# Where do the angular terms of the body-fixed triatomic Hamiltonian come from?

## Question

I want to calculate rovibrational levels of Li⁺ bound to H₂ in Jacobi coordinates $(R,r,\theta)$, with the body-fixed $z$ axis along $\mathbf R$. This is the $R$-embedding of the Sutcliffe–Tennyson Hamiltonian. In a basis of Wigner functions times normalised associated Legendre functions, the angular kinetic energy is supposed to have the diagonal elements

$$\frac{\hbar^2[J(J+1)+j(j+1)-2K^2]}{2\mu_RR^2}+\frac{\hbar^2j(j+1)}{2\mu_rr^2}$$

and a negative Coriolis coupling between $K$ and $K\pm1$.

1. How are these terms derived, and which conventions fix the sign of the coupling?
2. The differential operator contains $K^2/\sin^2\theta$, which is infinite at linear geometries. Why are the matrix elements finite?
3. Why does parity split the $2J+1$ values of $K$ into blocks of $J+1$ and $J$, and what does the coupling do to the levels in a concrete case?

## Answer

A multiplet of total angular momentum $J$ is fixed by its values at the geometries in which $\mathbf R$ points along the space-fixed $z$ axis. We can therefore apply the space-fixed Hamiltonian, evaluate the result at those geometries, and read off the body-fixed operator.

### 1. Premises and Jacobi coordinates

Three point masses $m_1,m_2,m_3$ at positions $\mathbf x_1,\mathbf x_2,\mathbf x_3$ move nonrelativistically on one Born–Oppenheimer surface $V$, which depends on the three distances between them. There are no external fields and no spin-dependent terms. Particles 1 and 2 form the diatom.

With $m_{12}=m_1+m_2$ and $m_t=m_{12}+m_3$, define

$$\mathbf r=\mathbf x_2-\mathbf x_1,\qquad \mathbf R=\mathbf x_3-\frac{m_1\mathbf x_1+m_2\mathbf x_2}{m_{12}},\qquad \mathbf X=\frac1{m_t}\sum_i m_i\mathbf x_i .$$

The angle between $\mathbf R$ and $\mathbf r$ is $\theta$, so $V=V(R,r,\theta)$. The chain rule gives

$$\begin{aligned}\nabla_1&=\frac{m_1}{m_t}\nabla_X-\nabla_r-\frac{m_1}{m_{12}}\nabla_R,\\ \nabla_2&=\frac{m_2}{m_t}\nabla_X+\nabla_r-\frac{m_2}{m_{12}}\nabla_R,\\ \nabla_3&=\frac{m_3}{m_t}\nabla_X+\nabla_R .\end{aligned}$$

When these are squared, divided by the masses and added, each of the three kinds of cross term sums to zero:

$$\sum_i\frac{\nabla_i^2}{m_i}=\frac{\nabla_X^2}{m_t}+\frac{\nabla_R^2}{\mu_R}+\frac{\nabla_r^2}{\mu_r},\qquad \mu_R=\frac{m_{12}m_3}{m_t},\quad \mu_r=\frac{m_1m_2}{m_{12}} .$$

The centre of mass moves freely and is dropped. Introduce the unit vectors $\mathbf u=\mathbf R/R$ and $\mathbf n=\mathbf r/r$. Let $\hat{\mathbf l}$ and $\hat{\mathbf j}$ be the orbital angular momenta that act on $\mathbf u$ and $\mathbf n$ respectively, in units of $\hbar$.

Write the internal wavefunction as $\psi/(Rr)$, so that $\psi$ is normalised with $dR\,dr\,d\Omega_u\,d\Omega_n$ and vanishes at $R=0$ and at $r=0$. Using $\nabla_R^2=R^{-1}\partial_R^2R-\hat l^2/R^2$ and its counterpart for $\mathbf r$, the Hamiltonian acting on $\psi$ is

$$\hat H=\hat T_{\rm rad}+B\,\hat l^2+b\,\hat j^2+V, \tag{1}$$

where

$$\hat T_{\rm rad}=-\frac{\hbar^2}{2\mu_R}\partial_R^2-\frac{\hbar^2}{2\mu_r}\partial_r^2,\qquad B=\frac{\hbar^2}{2\mu_RR^2},\qquad b=\frac{\hbar^2}{2\mu_rr^2}.$$

The radial arguments of $\psi$ are suppressed from here on.

### 2. Rotation conventions

The total angular momentum $\hat{\mathbf J}=\hat{\mathbf l}+\hat{\mathbf j}$ commutes with (1), so the eigenfunctions can be arranged in multiplets $\psi_M$ with $M=-J,\dots,J$. All vector components of operators below are space-fixed. With Condon–Shortley phases and $\hat J_\pm=\hat J_x\pm i\hat J_y$,

$$\hat J_z\psi_M=M\psi_M,\qquad \hat J_\pm\psi_M=C(J,M,\pm)\,\psi_{M\pm1}, \tag{2}$$

$$C(J,M,\pm)=\sqrt{J(J+1)-M(M\pm1)} .$$

Rotations are active, with Euler angles defined by $S=S_z(\alpha)S_y(\beta)S_z(\gamma)$. The Wigner matrix is

$$D^J_{MK}(S)=\langle JM|e^{-i\alpha\hat J_z}e^{-i\beta\hat J_y}e^{-i\gamma\hat J_z}|JK\rangle=e^{-iM\alpha}d^J_{MK}(\beta)\,e^{-iK\gamma},$$

and a multiplet transforms as $\psi_M(S^{-1}\mathbf u,S^{-1}\mathbf n)=\sum_KD^J_{KM}(S)\,\psi_K(\mathbf u,\mathbf n)$. Replacing $S$ by $S^{-1}$ and using the unitarity of $D^J$ gives

$$\psi_M(S\mathbf u,S\mathbf n)=\sum_KD^{J*}_{MK}(S)\,\psi_K(\mathbf u,\mathbf n). \tag{3}$$

### 3. The body-fixed frame

Let $\mathbf n(\theta,\phi)$ be the unit vector with polar angles $\theta,\phi$. The reference geometry has $\mathbf u=\mathbf e_z$ and $\mathbf n=\mathbf n(\theta,0)$, so that $\mathbf r$ lies in the $xz$ plane with a positive $x$ component. Each nonlinear geometry arises from it by a unique rotation $S$, and this defines the $R$-embedding.

The angles $(\beta,\alpha)$ are the polar angles of $\mathbf R$. The angles $(\theta,\gamma)$ are those of $\mathbf r$ in the frame turned by $S_z(\alpha)S_y(\beta)$. Since rotations preserve solid angle,

$$d\Omega_u\,d\Omega_n=\sin\beta\,d\beta\,d\alpha\;\sin\theta\,d\theta\,d\gamma .$$

Define the body-fixed components $\chi_K$ by $\psi_K(\mathbf e_z,\mathbf n(\theta,0))=N_J\,\chi_K(\theta)$, with $N_J=\sqrt{(2J+1)/8\pi^2}$. Equation (3) becomes

$$\psi_M=N_J\sum_{K=-J}^{J}D^{J*}_{MK}(\alpha,\beta,\gamma)\,\chi_K(\theta). \tag{4}$$

In this convention it is the complex conjugate of $D^J_{MK}$ that appears. The functions $N_JD^{J*}_{MK}$ are orthonormal over the Euler angles, so the angular norm of $\psi_M$ is $\sum_K\int_0^\pi|\chi_K|^2\sin\theta\,d\theta$.

Now take for $S$ in (3) a rotation by $\phi$ about $z$. It leaves $\mathbf e_z$ unchanged, and its Wigner matrix is diagonal, so

$$\psi_K(\mathbf e_z,\mathbf n(\theta,\phi))=N_J\,e^{iK\phi}\chi_K(\theta). \tag{5}$$

Hence $\hat j_z\psi_K=K\psi_K$ at $\mathbf u=\mathbf e_z$. The number $K$ is the projection on $\mathbf R$ of both $\hat{\mathbf J}$ and $\hat{\mathbf j}$, in agreement with $\mathbf u\cdot\hat{\mathbf l}=0$.

### 4. The Hamiltonian in that frame

Every term of (1) commutes with rotations. It thus maps a multiplet to a multiplet, whose body-fixed components are again its values at the reference geometry.

The operator $\hat l^2$ differentiates with respect to $\mathbf u$, so we must eliminate it before setting $\mathbf u=\mathbf e_z$. Substitute $\hat{\mathbf l}=\hat{\mathbf J}-\hat{\mathbf j}$. For each Cartesian component $[\hat J_a,\hat j_a]=[\hat l_a+\hat j_a,\hat j_a]=0$, which lets us place $\hat{\mathbf J}$ on the right:

$$\hat l^2=\hat J^2+\hat j^2-2\hat j_z\hat J_z-\hat j_-\hat J_+-\hat j_+\hat J_- .$$

Apply this to the member $\psi_K$ of the multiplet and use (2):

$$\begin{aligned}\hat l^2\psi_K={}&\big[J(J+1)+\hat j^2-2K\hat j_z\big]\psi_K\\&-C(J,K,+)\,\hat j_-\psi_{K+1}-C(J,K,-)\,\hat j_+\psi_{K-1}.\end{aligned} \tag{6}$$

No derivative with respect to $\mathbf u$ is left, so we may put $\mathbf u=\mathbf e_z$ and insert (5). The term $-2K\hat j_z$ becomes $-2K^2$.

In polar angles the ladder operators are $\hat j_\pm=e^{\pm i\phi}(\pm\partial_\theta+i\cot\theta\,\partial_\phi)$, and $\hat j^2$ is minus the Laplacian on the unit sphere. Therefore

$$\hat j_\pm\,e^{iK\phi}\chi=e^{i(K\pm1)\phi}\hat A^\pm_K\chi,\qquad \hat j^2\,e^{iK\phi}\chi=e^{iK\phi}\hat\Lambda_K\chi, \tag{7}$$

with

$$\hat A_K^\pm=\pm\partial_\theta-K\cot\theta,\qquad \hat\Lambda_K=-\frac1{\sin\theta}\,\partial_\theta\sin\theta\,\partial_\theta+\frac{K^2}{\sin^2\theta}.$$

Every term of (6) now carries the same factor $N_Je^{iK\phi}$. Removing it and adding the other terms of (1) gives the **body-fixed Hamiltonian**:

$$\begin{aligned}(\hat H\chi)_K={}&\Big\{\hat T_{\rm rad}+V+(B+b)\hat\Lambda_K+B\big[J(J+1)-2K^2\big]\Big\}\chi_K\\&-B\,C(J,K,+)\,\hat A^-_{K+1}\chi_{K+1}\\&-B\,C(J,K,-)\,\hat A^+_{K-1}\chi_{K-1}.\end{aligned} \tag{8}$$

These are $2J+1$ coupled expressions in $R$, $r$ and $\theta$, independent of $M$. The last two lines are the Coriolis coupling. The chain ends at $K=\pm J$ because $C(J,J,+)=C(J,-J,-)=0$.

### 5. Why the singularity cancels

Put $k=|K|$, $s=\sin\theta$ and $x=\cos\theta$. Near $\theta=0$, the operator $\hat\Lambda_K$ turns a power $\theta^\nu$ into $(K^2-\nu^2)\theta^{\nu-2}$ plus higher powers. The leading term vanishes for $\nu=\pm k$. For $k\ge1$ the negative power is not square integrable with the weight $\sin\theta$, which leaves $\nu=k$. The same argument holds at $\theta=\pi$.

We therefore write $\chi=s^kg(x)$ with a polynomial $g$. With primes denoting $d/dx$, the first derivative gives

$$s\,\partial_\theta(s^kg)=k\,s^kx\,g-s^{k+2}g',$$

and the second gives

$$-\frac1s\,\partial_\theta\big[s\,\partial_\theta(s^kg)\big]=-k^2s^{k-2}x^2g+s^k\big[kg+2(k+1)xg'-s^2g''\big].$$

The term $K^2/\sin^2\theta$ contributes $k^2s^{k-2}g$. Together with the first term on the right this makes $k^2s^{k-2}(1-x^2)g=k^2s^kg$, so

$$\hat\Lambda_K(s^kg)=s^k\big[-(1-x^2)g''+2(k+1)xg'+k(k+1)g\big]. \tag{9}$$

The bracket is a polynomial, and the singularity has cancelled. The cotangents in the coupling are removed in the same way. For $K\ge0$,

$$\begin{aligned}\hat A_K^+(s^Kg)&=-s^{K+1}g',\\ \hat A^-_{K+1}(s^{K+1}g)&=s^K\big[(1-x^2)g'-2(K+1)xg\big].\end{aligned} \tag{10}$$

Each coupling operator delivers the power of $\sin\theta$ that belongs to the component it feeds. Negative $K$ follows from $\hat A^\pm_{-K}=-\hat A^\mp_K$.

The factor $s^k$ also keeps (4) single-valued. At a linear geometry the angle $\gamma$ is undefined, so the coefficient of $e^{iK\gamma}$ has to vanish there for $K\ne0$.

### 6. The matrix elements

For $0\le K\le j$ define, from the Legendre polynomial $P_j$,

$$\bar P_j^K=(-1)^K\sqrt{\frac{2j+1}{2}\,\frac{(j-K)!}{(j+K)!}}\;s^K\frac{d^KP_j}{dx^K},\qquad \bar P_j^{-K}=(-1)^K\bar P_j^K . \tag{11}$$

These functions have the form $s^kg(x)$, and at fixed $K$ they are orthonormal on $-1\le x\le1$. The products $\bar P_j^Ke^{iK\phi}/\sqrt{2\pi}$ are the Condon–Shortley spherical harmonics $Y_{jK}$. Their eigenvalue and ladder relations, combined with (7), give

$$\hat\Lambda_K\bar P_j^K=j(j+1)\bar P_j^K,\qquad \hat A_K^\pm\bar P_j^K=C(j,K,\pm)\,\bar P_j^{K\pm1}. \tag{12}$$

At fixed $J$ and $M$, take the orthonormal angular basis

$$|K,j\rangle=N_J\,D^{J*}_{MK}(\alpha,\beta,\gamma)\,\bar P_j^K(\cos\theta),\qquad |K|\le J,\quad j\ge|K| . \tag{13}$$

Such a function has a single body-fixed component, $\chi_K=\bar P_j^K$. Write $\hat T_{\rm ang}=B\hat l^2+b\hat j^2$. The first line of (8), with (12), gives the diagonal element

$$\boxed{\langle K,j|\hat T_{\rm ang}|K,j\rangle=\frac{\hbar^2[J(J+1)+j(j+1)-2K^2]}{2\mu_RR^2}+\frac{\hbar^2j(j+1)}{2\mu_rr^2}} \tag{14}$$

Next write (8) for the component $K\pm1$. It receives the contribution $-B\,C(J,K\pm1,\mp)\,\hat A_K^\pm\bar P_j^K$. The definition of $C$ shows that $C(J,K\pm1,\mp)=C(J,K,\pm)$, and (12) then gives

$$\boxed{\langle K\pm1,j|\hat T_{\rm ang}|K,j\rangle=-\frac{\hbar^2\,C(J,K,\pm)\,C(j,K,\pm)}{2\mu_RR^2}} \tag{15}$$

All other elements of $\hat T_{\rm ang}$ vanish by orthogonality. The minus sign belongs to the phases in (2) and (11). Multiplying each basis function by $(-1)^K$ reverses it and leaves the eigenvalues unchanged.

The potential does not depend on the Euler angles, so

$$\langle K',j'|V|K,j\rangle=\delta_{K'K}\int_{-1}^1\bar P_{j'}^K\,V\,\bar P_j^K\,dx . \tag{16}$$

Thus the kinetic energy couples different $K$ at fixed $j$, and the potential couples different $j$ at fixed $K$. Equations (14)–(16), with $\hat T_{\rm rad}$ added on the diagonal, form a matrix of operators in $R$ and $r$. They hold under the premises of section 1 for vibrations of any amplitude.

### 7. Completeness and a check of the sign

The space-fixed coupled functions

$$\sum_{m',m}\langle l\,m'\,j\,m|JM\rangle\,Y_{lm'}(\mathbf u)\,Y_{jm}(\mathbf n)$$

form a complete orthonormal set of multiplets, on which $\hat l^2$ has the eigenvalues $l(l+1)$. Since $Y_{lm'}(\mathbf e_z)=\delta_{m'0}\sqrt{(2l+1)/4\pi}$, comparison with (5) shows that their body-fixed components are $\chi_K=U_{Kl}\bar P_j^K$, where

$$U_{Kl}=\sqrt{\frac{2l+1}{2J+1}}\;\langle l\,0\,j\,K|JK\rangle . \tag{17}$$

At given $J$ and $j$, both $l=|J-j|,\dots,J+j$ and $K$ take $2\min(J,j)+1$ values. So $U$ is a real square matrix connecting two orthonormal sets, and it is orthogonal.

It follows that the basis (13) is complete. Each of its members is a finite sum of products of spherical harmonics, and hence smooth at linear geometries. It also follows that the tridiagonal matrix multiplying $B$ in (14) and (15) has the eigenvalues $l(l+1)$.

For $J=j=1$, with rows ordered $K=-1,0,1$, that matrix is

$$\begin{pmatrix}2&-2&0\\-2&4&-2\\0&-2&2\end{pmatrix},$$

with eigenvalues $0$, $2$ and $6$. For $l=0$, equation (17) gives the vector $(1,1,1)/\sqrt3$. The matrix annihilates it, which it would not do with positive off-diagonal elements.

### 8. Parity and exchange

The inversion $\hat\Pi$ sends $(\mathbf u,\mathbf n)$ to $(-\mathbf u,-\mathbf n)$ and commutes with $\hat H$ and with rotations. The reference geometry lies in the $xz$ plane, where inversion has the same effect as a rotation by $\pi$ about $y$. Using that rotation in (3), with $d^J_{KK'}(\pi)=(-1)^{J+K}\delta_{K',-K}$, gives

$$(\hat\Pi\chi)_K=(-1)^{J+K}\chi_{-K}.$$

The factor $(-1)^K$ cancels against the one in (11), so

$$\hat\Pi\,|K,j\rangle=(-1)^J\,|{-K},j\rangle . \tag{18}$$

For $K\ge1$ and $p=0$ or $1$, the combinations

$$|K,j,p\rangle=\frac{|K,j\rangle+(-1)^p\,|{-K},j\rangle}{\sqrt2}$$

therefore have parity $(-1)^{J+p}$. The function $|0,j\rangle$ has parity $(-1)^J$ as it stands, so it joins $p=0$. The Hamiltonian splits into two blocks:

- $p=0$, with parity $(-1)^J$, contains $K=0,1,\dots,J$, which is **$J+1$ values**.
- $p=1$, with parity $(-1)^{J+1}$, contains $K=1,\dots,J$, which is **$J$ values**.

The elements (14) and (16) are even in $K$, and $C(J,-K,\mp)=C(J,K,\pm)$. Between functions with $K\ge1$, the positive and negative halves thus contribute equally, and (14)–(16) carry over unchanged. The function $|0,j\rangle$ couples to both halves of $|1,j,p\rangle$. The two contributions cancel for $p=1$ and add for $p=0$:

$$\langle 1,j,p{=}0|\hat T_{\rm ang}|0,j\rangle=-\sqrt2\,B\sqrt{J(J+1)\,j(j+1)} . \tag{19}$$

For identical nuclei 1 and 2, their exchange sends $\mathbf n$ to $-\mathbf n$, leaves $\mathbf u$ fixed and commutes with $\hat H$. Because $Y_{jK}(-\mathbf n)=(-1)^jY_{jK}(\mathbf n)$, each parity block splits again into even and odd $j$.

### 9. Illustration: a model of Li⁺–H₂

Take the masses 1.00783 amu for each H and 7.0155 amu for Li⁺ as given. They yield $\mu_R$ = 1.566 amu and $\mu_r$ = 0.5039 amu.

The model drops $\hat T_{\rm rad}$ and freezes the distances at the assumed values $R$ = 2.0 Å and $r$ = 0.75 Å. Its potential is $V=V_2P_2(\cos\theta)$ with an assumed $V_2/hc$ = 800 cm⁻¹, which puts the minimum at the T-shaped geometry. The numbers below belong to this model. The two rotational constants are $B/hc$ = 2.692 cm⁻¹ and $b/hc$ = 59.47 cm⁻¹.

To evaluate (16), apply twice the recurrence

$$x\bar P_j^K=a_{j+1}\bar P_{j+1}^K+a_j\bar P_{j-1}^K,\qquad a_j=\sqrt{\frac{j^2-K^2}{4j^2-1}} .$$

With $P_2=(3x^2-1)/2$, the nonzero elements are

$$\begin{aligned}\langle K,j|P_2|K,j\rangle&=\tfrac32\big(a_j^2+a_{j+1}^2\big)-\tfrac12=\frac{j(j+1)-3K^2}{(2j-1)(2j+3)},\\ \langle K,j+2|P_2|K,j\rangle&=\tfrac32\,a_{j+1}a_{j+2},\end{aligned}$$

and the transposes of the latter.

For $J=0$ the kinetic energy is $(B+b)\,j(j+1)$. For $J=1$, $p=0$ and $j\ge1$, equations (14) and (19) give, with rows ordered $K=0,1$,

$$T_{\rm ang}=(B+b)\,j(j+1)\begin{pmatrix}1&0\\0&1\end{pmatrix}+2B\begin{pmatrix}1&-\sqrt{j(j+1)}\\-\sqrt{j(j+1)}&0\end{pmatrix}. \tag{20}$$

Its eigenvalues are $b\,j(j+1)+B\,l(l+1)$ with $l=j\pm1$, as section 7 requires. For $j=0$ the $K=0$ entry stands alone. The block $p=1$ consists of the $K=1$ entry, which corresponds to $l=j$.

Add the potential and diagonalise, keeping the eight lowest allowed even or odd values of $j$ for each $K$. Keeping six instead changes the tabulated levels by less than one part in a million. The lowest $J=0$ level lies at -177.68 cm⁻¹ on the energy scale of $V$. Measured from it, the lowest $J=1$ levels of three blocks are:

| Block | Parity | $K$ included | Without Coriolis coupling (cm⁻¹) | With Coriolis coupling (cm⁻¹) |
|---|---|---|---|---|
| even $j$, $p=0$ | $-$ | 0, 1 | 5.383 | 5.317 |
| odd $j$, $p=0$ | $-$ | 0, 1 | 74.177 | 73.982 |
| odd $j$, $p=1$ | $+$ | 1 | 74.177 | 74.177 |

Without the coupling, $K$ is a good quantum number. The first level then has $K=0$ and lies $2B$ above the $J=0$ level, as (20) shows. The coupling lowers it by 0.0662 cm⁻¹.

The other two levels have $K=1$ and coincide without the coupling, because their $K=1$ matrices are identical. With the coupling, the $p=0$ level is pushed down by the higher $K=0$ states through (19), while the $p=1$ level has no $K=0$ partner and stays in place. The $K=1$ level of the model thus becomes a parity doublet with a splitting of **0.196 cm⁻¹**, the negative-parity member lying lower.

The splitting levels off at $2B/hc$ = 5.38 cm⁻¹ for weak anisotropy, where the two members become the $l=0$ and $l=1$ states of a freely rotating diatom with $j=1$. The plot follows it as $V_2$ is varied at fixed $R$ = 2.0 Å and $r$ = 0.75 Å. A growing $V_2$ lifts the odd-$j$ states with $K=0$ away from the lowest $K=1$ level, so the splitting falls and $K$ becomes a nearly good quantum number.

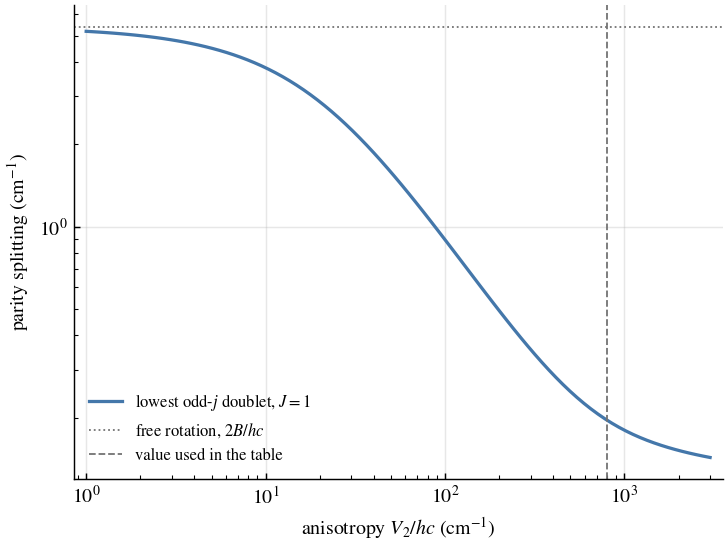

